# Stress selection of platelet orientation in hydrogen-implanted (001) silicon: a worked problem

## Problem

A (001) silicon wafer carries a hydrogen-implanted surface layer under equal in-plane compression $s$ = 100 MPa and is held at $T$ = 600 K. Hydrogen-filled platelets nucleate in the layer. We compare seven orientations, called variants:

- the surface-parallel plane (001);
- the two vertical {100} planes, (100) and (010);
- the four inclined {111} planes, $(111)$, $(\bar{1}11)$, $(1\bar{1}1)$ and $(\bar{1}\bar{1}1)$.

The model nucleus is a flat disc with an assumed radius $a$ = 1 nm and an assumed mean opening $b$ = 0.1 nm, so that its opening volume is $v=\pi a^2b$. The energies and populations found below rest on these parameters and are results of the model. For the elastic constants of silicon use the compiled values $C_{11}$ = 165.64 GPa and $C_{12}$ = 63.94 GPa (Oses 2018), assumed to hold in the implanted layer at the temperature $T$. Boltzmann's constant is $k$ = 1.381 × 10⁻²³ J/K.

**Conventions.** The axes $x$, $y$, $z$ lie along [100], [010] and [001], with $z$ the outward wafer normal. Tensile stress is positive, and $s>0$ denotes compression. Strains are tensor components. The unit normal $\mathbf n$ of a nucleus makes the angle $\alpha$ with $z$, and $\mathbf n$ and $-\mathbf n$ describe the same variant.

**Premises.**

1. The layer is linearly elastic and laterally uniform, and its top surface is free. A rigid substrate holds its total in-plane strain at zero. The implant is represented by a uniform, isotropic stress-free strain $\varepsilon_0$, the swelling.
2. A nucleus is a flat cut whose faces are moved apart along $\mathbf n$ by a prescribed amount. Its volume $v$ is the same for all variants and independent of $s$, and it leaves the elastic constants unchanged.
3. The intrinsic cost $G_0$ is the free energy needed to form an isolated nucleus in an unstressed, unbounded crystal. It comprises the elastic self-energy, the bonding at the faces and the edge, and the exchange of hydrogen with a reservoir of fixed chemical potential. It does not depend on $s$. Cubic symmetry makes $G_0$ equal within the {100} family and within the {111} family; equality between the two families is an assumption.
4. The nuclei are dilute, interact neither with one another nor with the free surface, and are in thermal equilibrium. Every variant has the same number $N_s$ of sites available.

**Tasks.**

(a) Find the stress tensor of the layer and the swelling that produces it.

(b) Derive the work done against this stress when a nucleus opens, and evaluate it for each variant.

(c) Obtain the same work from the elastic energy of the layer.

(d) Find the factors by which (001) nuclei outnumber each other variant, and the share of each group. Repeat the shares for zero stress, for compressions of 50 MPa and 200 MPa, and for a tension of 100 MPa.

(e) Find the compression at which the (001) share reaches 0.9.

(f) Let the intrinsic cost of a {111} nucleus be lower than that of a {100} nucleus by an assumed $\Delta$ = 0.1 eV. Find the compressions at which (001) overtakes one {111} variant and all four together.

(g) Let the radius vary at fixed $b$, with an assumed free-energy gain $p$ = 1 GPa per unit opening volume and a constant edge energy per unit length, chosen to make $a$ the critical radius at zero stress. Find how the stress shifts the nucleation barrier.

## Solution

### (a) Stress in the layer

In a laterally uniform layer nothing depends on $x$ or $y$, so mechanical equilibrium reduces to $\partial\sigma_{iz}/\partial z=0$. The free surface has $\sigma_{iz}=0$, and therefore

$$\sigma_{xz}=\sigma_{yz}=\sigma_{zz}=0$$

throughout the layer. The total strain is the sum of the swelling and the elastic strain $e_{ij}$. Its in-plane components vanish by premise 1, which gives $e_{xx}=e_{yy}=-\varepsilon_0$ and $e_{xy}=0$.

Hooke's law for a cubic crystal reads $\sigma_{zz}=C_{11}e_{zz}+C_{12}(e_{xx}+e_{yy})$. Setting this to zero yields

$$e_{zz}=-\frac{C_{12}}{C_{11}}\,(e_{xx}+e_{yy})=\frac{2C_{12}}{C_{11}}\,\varepsilon_0 . \tag{1}$$

We insert this in $\sigma_{xx}=C_{11}e_{xx}+C_{12}(e_{yy}+e_{zz})$ and find $\sigma_{xx}=\sigma_{yy}=-M\varepsilon_0$, with the biaxial modulus

$$M=C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}} .$$

The stress before any nucleus forms is thus

$$\boldsymbol\sigma^{0}=\begin{pmatrix}-s&0&0\\0&-s&0\\0&0&0\end{pmatrix},\qquad s=M\varepsilon_0 . \tag{2}$$

The compiled constants give $M$ = 180.2 GPa, so the swelling is

$\varepsilon_0=s/M$ = (0.100 GPa)/(180.2 GPa) = 5.55 × 10⁻⁴.

By equation (1) the elastic strain along the wafer normal is $e_{zz}$ = 4.28 × 10⁻⁴. The layer is stretched along $z$ while carrying no stress in that direction.

### (b) Work of opening a nucleus

Cut the stressed layer along the disc $S$ of the nucleus, and call the side into which $\mathbf n$ points the plus side. Before the cut, the minus side exerted the force per unit area $-\boldsymbol\sigma\cdot\mathbf n$ on the plus side, and the plus side exerted $+\boldsymbol\sigma\cdot\mathbf n$ on the minus side. An external agent that supplies these forces holds both faces in place.

The agent now separates the faces reversibly and at constant temperature. Their relative displacement is $\lambda\,\delta\,\mathbf n$, where $\lambda$ runs from 0 to 1 and $\delta$ is the final opening at each point of the disc. The opening closes at the edge and has the mean value $b$, so that

$$\int_S\delta\,dA=\pi a^2b=v .$$

Let $\boldsymbol\sigma^{1}$ be the stress that the full opening produces in an unstressed crystal. By linear superposition the stress at stage $\lambda$ is $\boldsymbol\sigma^{0}+\lambda\boldsymbol\sigma^{1}$. The work of the agent on the two faces is

$$-\int_0^1 d\lambda\int_S \delta\;\mathbf n\cdot(\boldsymbol\sigma^{0}+\lambda\boldsymbol\sigma^{1})\cdot\mathbf n\,dA=-v\,\mathbf n\cdot\boldsymbol\sigma^{0}\cdot\mathbf n-\frac12\int_S\delta\;\mathbf n\cdot\boldsymbol\sigma^{1}\cdot\mathbf n\,dA . \tag{3}$$

The last term does not contain $s$. It is the elastic self-energy and is already counted in $G_0$. Its factor 1/2 arises because $\lambda\boldsymbol\sigma^{1}$ grows from zero during the opening. The first term on the right has no such factor, since $\boldsymbol\sigma^{0}$ acts at full strength from the start. We call this term $W$.

With the azimuth $\psi$ measured from $x$, the normal is $\mathbf n=(\sin\alpha\cos\psi,\ \sin\alpha\sin\psi,\ \cos\alpha)$. Equation (2) then gives

$$\mathbf n\cdot\boldsymbol\sigma^{0}\cdot\mathbf n=-s\,(n_x^2+n_y^2)=-s\sin^2\alpha ,$$

and the orientation-dependent work is

$$\boxed{W(\alpha)=s\,v\sin^2\alpha} \tag{4}$$

The azimuth has dropped out because the two in-plane stresses are equal. An inclined plane also carries a shear stress of magnitude $|s\sin\alpha\cos\alpha|$, which does no work because the faces move along $\mathbf n$. A hydrostatic pressure added to equation (2) would raise $W$ by the same amount, pressure times $v$, for every variant and would leave the differences between variants unchanged.

The (001) nucleus has $\sin^2\alpha=0$, and the vertical variants have $\sin^2\alpha=1$. The four {111} normals are $(\pm1,\pm1,1)/\sqrt3$, so each has $\cos^2\alpha=1/3$ and $\sin^2\alpha=2/3$, a tilt of $\alpha$ = 54.7°.

The numbers are

$v$ = π (1 nm)² (0.1 nm) = 0.314 nm³ = 3.14 × 10⁻²⁸ m³,

$sv$ = (1.00 × 10⁸ Pa)(3.14 × 10⁻²⁸ m³) = 3.14 × 10⁻²⁰ J = 0.196 eV,

where Pa m³ = N m = J. For each variant we obtain:

| Group | Variants | $\sin^2\alpha$ | $W$ | $W$ in eV |
|---|---|---|---|---|
| (001) | 1 | 0 | 0 | 0 |
| vertical {100} | 2 | 1 | $sv$ | 0.196 |
| {111} | 4 | 2/3 | $2sv/3$ | 0.131 |

### (c) The same work from the energy of the layer

With $\sigma_{iz}=0$, the shear strains $e_{xz}$ and $e_{yz}$ vanish and $e_{zz}$ follows from the first equality in equation (1). Eliminating $e_{zz}$ from the elastic energy density of a cubic crystal leaves

$$w=\tfrac12A\,(e_{xx}^2+e_{yy}^2)+B\,e_{xx}e_{yy}+2C_{44}\,e_{xy}^2 ,$$

where $C_{44}$ is the cubic shear constant and

$$A=C_{11}-\frac{C_{12}^2}{C_{11}},\qquad B=C_{12}-\frac{C_{12}^2}{C_{11}},\qquad A+B=M .$$

Now place $\rho$ nuclei of one variant in each unit volume. Each displaces material along $\mathbf n$ across a plane with normal $\mathbf n$, so together they add the mean stress-free strain $\phi\,n_in_j$, where $\phi=\rho v$. The substrate still holds the total in-plane strain at zero, and the mean elastic strains become

$$e_{xx}=-\varepsilon_0-\phi n_x^2,\qquad e_{yy}=-\varepsilon_0-\phi n_y^2,\qquad e_{xy}=-\phi n_xn_y .$$

The local strain fluctuates about these means, but the fluctuations average to zero and so have no cross term with the uniform stress $\boldsymbol\sigma^{0}$. Substituting the means and ordering by powers of $\phi$ gives

$$w=M\varepsilon_0^2+M\varepsilon_0\,\phi\,(n_x^2+n_y^2)+\phi^2\left[\tfrac12A\,(n_x^4+n_y^4)+(B+2C_{44})\,n_x^2n_y^2\right].$$

The first term is the energy of the layer without nuclei, and the third does not contain the swelling. The second couples the nuclei to the stress. With $M\varepsilon_0=s$ it equals $\rho\,sv\sin^2\alpha$, which is $sv\sin^2\alpha$ per nucleus, in agreement with equation (4).

This form shows where the selection comes from. A (001) nucleus has $n_x=n_y=0$ and adds no mean in-plane strain: its volume is accommodated by a rise of the free surface. A tilted nucleus adds in-plane swelling to a layer that is already compressed. At given $s$ and $v$, the elastic constants do not appear in the coupling.

### (d) Populations

A nucleus of variant $i$ costs the free energy $G_i=G_0+W(\alpha_i)$. For $N_i\ll N_s$ such nuclei, Stirling's formula gives the entropy of placing them on their sites as $-kN_i\,[\ln(N_i/N_s)-1]$. Their total free energy is then

$$\mathcal F_i=N_iG_i+kTN_i\left[\ln\frac{N_i}{N_s}-1\right].$$

The equilibrium condition $\partial\mathcal F_i/\partial N_i=G_i+kT\ln(N_i/N_s)=0$ yields

$$N_i=N_s\exp\left(-\frac{G_0+sv\sin^2\alpha_i}{kT}\right). \tag{5}$$

Both $N_s$ and $G_0$ cancel from the ratio of two populations. Let $N_{100}$ and $N_{111}$ count the nuclei of a single vertical variant and a single inclined variant. Then

$$\boxed{\frac{N_{001}}{N_{100}}=\exp\left(\frac{sv}{kT}\right),\qquad\frac{N_{001}}{N_{111}}=\exp\left(\frac{2sv}{3kT}\right)} \tag{6}$$

One dimensionless number, $\xi=sv/kT$, controls both ratios. Here

$kT$ = (1.381 × 10⁻²³ J/K)(600 K) = 8.28 × 10⁻²¹ J = 0.0517 eV,

$\xi$ = (3.14 × 10⁻²⁰ J)/(8.28 × 10⁻²¹ J) = 3.79.

Surface-parallel nuclei therefore outnumber **each vertical {100} variant by a factor of 44.4** and **each {111} variant by a factor of 12.5**.

To turn these ratios into shares of all nuclei, we count the variants in each group. Relative to (001), the total weight is

$$Z=1+2e^{-\xi}+4e^{-2\xi/3},$$

and the shares of the parallel, vertical and inclined groups are

$$f_{001}=\frac1Z,\qquad f_{\rm vert}=\frac{2e^{-\xi}}{Z},\qquad f_{\rm incl}=\frac{4e^{-2\xi/3}}{Z}. \tag{7}$$

At 100 MPa the weight is $Z$ = 1 + 0.045 + 0.319 = 1.364. Evaluating equation (7) at each requested stress, with tension entered as negative $s$, gives:

| $s$ in MPa | $\xi$ | $f_{001}$ in % | $f_{\rm vert}$ in % | $f_{\rm incl}$ in % |
|---|---|---|---|---|
| −100 | -3.79 | 0.7 | 63.4 | 35.8 |
| 0 | 0 | 14.3 | 28.6 | 57.1 |
| 50 | 1.90 | 41.1 | 12.4 | 46.5 |
| 100 | 3.79 | 73.3 | 3.3 | 23.4 |
| 200 | 7.58 | 97.4 | 0.1 | 2.5 |

Without stress the shares are 1/7, 2/7 and 4/7, in proportion to the numbers of variants. Under compression the inclined group is the larger competitor of (001), because $f_{\rm incl}/f_{\rm vert}=2e^{\xi/3}>1$. Tension reverses the sign of $W$, and in the first row the vertical group has the largest share.

The inclined share peaks at zero stress and falls off on both sides, as the plot of equation (7) against $s$ shows for $T$ = 600 K and $v$ = 0.314 nm³. It remains the largest of the three between the marked stresses $s=\pm(3kT/v)\ln2$ = ±54.8 MPa. The vertical group leads under stronger tension, while under stronger compression (001) leads and its share rises toward unity.

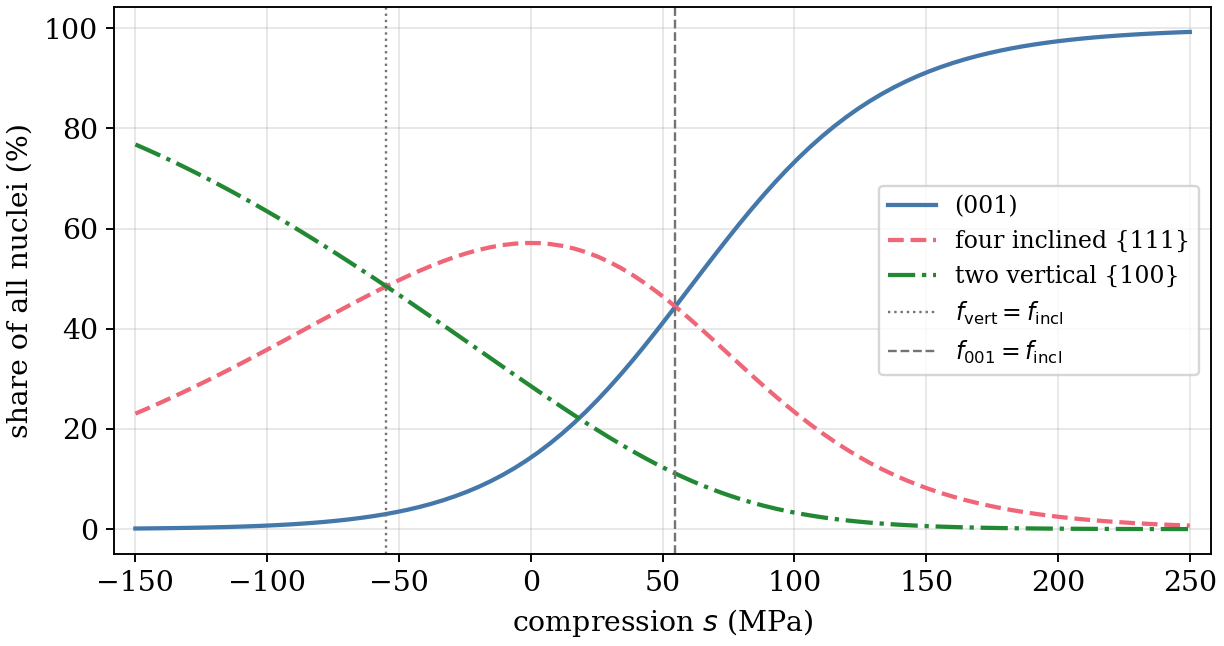

Equation (5) also shows that $N_{001}$ is independent of $s$. Compression raises the (001) share by suppressing the other six variants.

Since $\xi$ is proportional to $a^2b$, the result depends exponentially on the assumed opening volume. Halving the radius divides $\xi$ by 4 and replaces each ratio in equation (6) by its fourth root. At 100 MPa the two ratios then fall to 2.58 and 1.88, and the (001) share falls to 25.6 %.

### (e) Compression for a prescribed share

Put $u=e^{-\xi/3}$. The condition $f_{001}=f$ in equation (7) becomes the cubic

$$2u^3+4u^2=\frac{1-f}{f}. \tag{8}$$

The left side rises monotonically from 0 to 6 as $u$ goes from 0 to 1. For any $f$ between 1/7 and 1 there is consequently a single root in this interval, and it corresponds to a compression

$$s_f=-\frac{3kT}{v}\ln u .$$

For $f$ = 0.9 the right side of equation (8) is 0.111, and the numerical root is $u$ = 0.160. This gives $\xi=-3\ln u$ = 5.49. The stress scale is

$kT/v$ = (8.28 × 10⁻²¹ J)/(3.14 × 10⁻²⁸ m³) = 26.4 MPa,

so the required compression is

$s_f$ = 5.49 × 26.4 MPa = **145 MPa**.

Because the shares depend on $s$ and $T$ through $\xi$, the same equilibrium share is reached at the original 100 MPa when the temperature is lowered to 414 K.

### (f) Unequal intrinsic costs

Replace $G_0$ by $G_0-\Delta$ for the four {111} variants in equation (5). The ratio $N_{001}/N_{100}$ is unchanged, since both planes belong to the {100} family. The other ratio becomes

$$\frac{N_{001}}{N_{111}}=\exp\left(\frac{2sv/3-\Delta}{kT}\right). \tag{9}$$

The (001) variant overtakes one {111} variant when the exponent passes through zero. It overtakes the four together when the ratio reaches 4. The two thresholds are

$$s_1=\frac{3\Delta}{2v},\qquad s_4=\frac{3\,(\Delta+kT\ln4)}{2v}. \tag{10}$$

The first is a balance of energies and contains no temperature. The second includes the term $kT\ln4$, which is $T$ times the entropy of choosing among four variants. With $\Delta$ = 1.60 × 10⁻²⁰ J and $kT\ln4$ = 1.15 × 10⁻²⁰ J,

$s_1$ = 3 (1.60 × 10⁻²⁰ J)/(2 × 3.14 × 10⁻²⁸ m³) = **76.5 MPa**,

$s_4$ = 3 (2.75 × 10⁻²⁰ J)/(2 × 3.14 × 10⁻²⁸ m³) = **131 MPa**.

The given compression of 100 MPa lies between the two. Equation (9) gives a ratio of 1.81, so (001) is the most populous single variant. The inclined group as a whole is nevertheless larger, with 67.9 % of the nuclei against 30.7 % for (001).

### (g) A nucleus of variable radius

We now give up the fixed volume of premise 2 and keep the mean opening $b$ fixed. The intrinsic cost of a disc of radius $r$ is modelled as $2\pi r\Gamma-\pi r^2b\,p$. The constant edge energy $\Gamma$ stands for the edge bonding and the self-energy, and $p$ is the gain from the hydrogen less the cost of the faces, per unit opening volume. Both are taken equal for all variants.

Write $q=s\sin^2\alpha$ for the compression normal to the disc. Adding the work of equation (4) for the volume $\pi r^2b$ gives

$$G(r)=2\pi r\,\Gamma-\pi r^2b\,(p-q).$$

For $q<p$ this has a maximum. The condition $dG/dr=0$ gives the critical radius and the barrier:

$$r^*=\frac{\Gamma}{b\,(p-q)},\qquad G^*=\frac{\pi\Gamma^2}{b\,(p-q)} .$$

Requiring $r^*=a$ at $q=0$ fixes $\Gamma=pba$ = 0.624 eV/nm. Then $G^*=p^2v/(p-q)$, with $v=\pi a^2b$ as before, and the barrier of the (001) variant is $pv$ = 1.96 eV. The barrier of a tilted variant is higher by

$$G^*(q)-G^*(0)=\frac{qv}{1-q/p}=\frac{sv\sin^2\alpha}{1-(s/p)\sin^2\alpha}. \tag{11}$$

To first order in $s/p$ this is equation (4), with $v$ identified as the opening volume of the critical nucleus at zero stress. The full shift exceeds the first-order value by the fraction $q/(p-q)$. The excess arises because $dG^*/dq=\pi r^{*2}b$ is the current critical volume, which grows with $q$.

We take the nucleation rate of each variant to be $J=J_0\exp(-G^*/kT)$, with a common prefactor $J_0$. At 100 MPa and 600 K the results are:

| Quantity | Each vertical {100} variant | Each {111} variant |
|---|---|---|
| $q$ in MPa | 100 | 66.7 |
| $r^*$ in nm | 1.11 | 1.07 |
| Barrier shift in eV, equation (11) | 0.218 | 0.140 |
| Excess over equation (4) in % | 11.1 | 7.1 |
| Rate ratio $J_{001}/J$ | 67.6 | 15.0 |
| Fixed-volume ratio, equation (6) | 44.4 | 12.5 |

Under premises 1 to 4, equation (6) gives the equilibrium population ratios for nuclei of fixed volume and equal intrinsic cost. In the variable-radius model with a common prefactor and $0<s<p$, its exponents are the first-order terms of those for the nucleation rates, and its ratios are lower bounds on the rate ratios in favour of the surface-parallel platelet.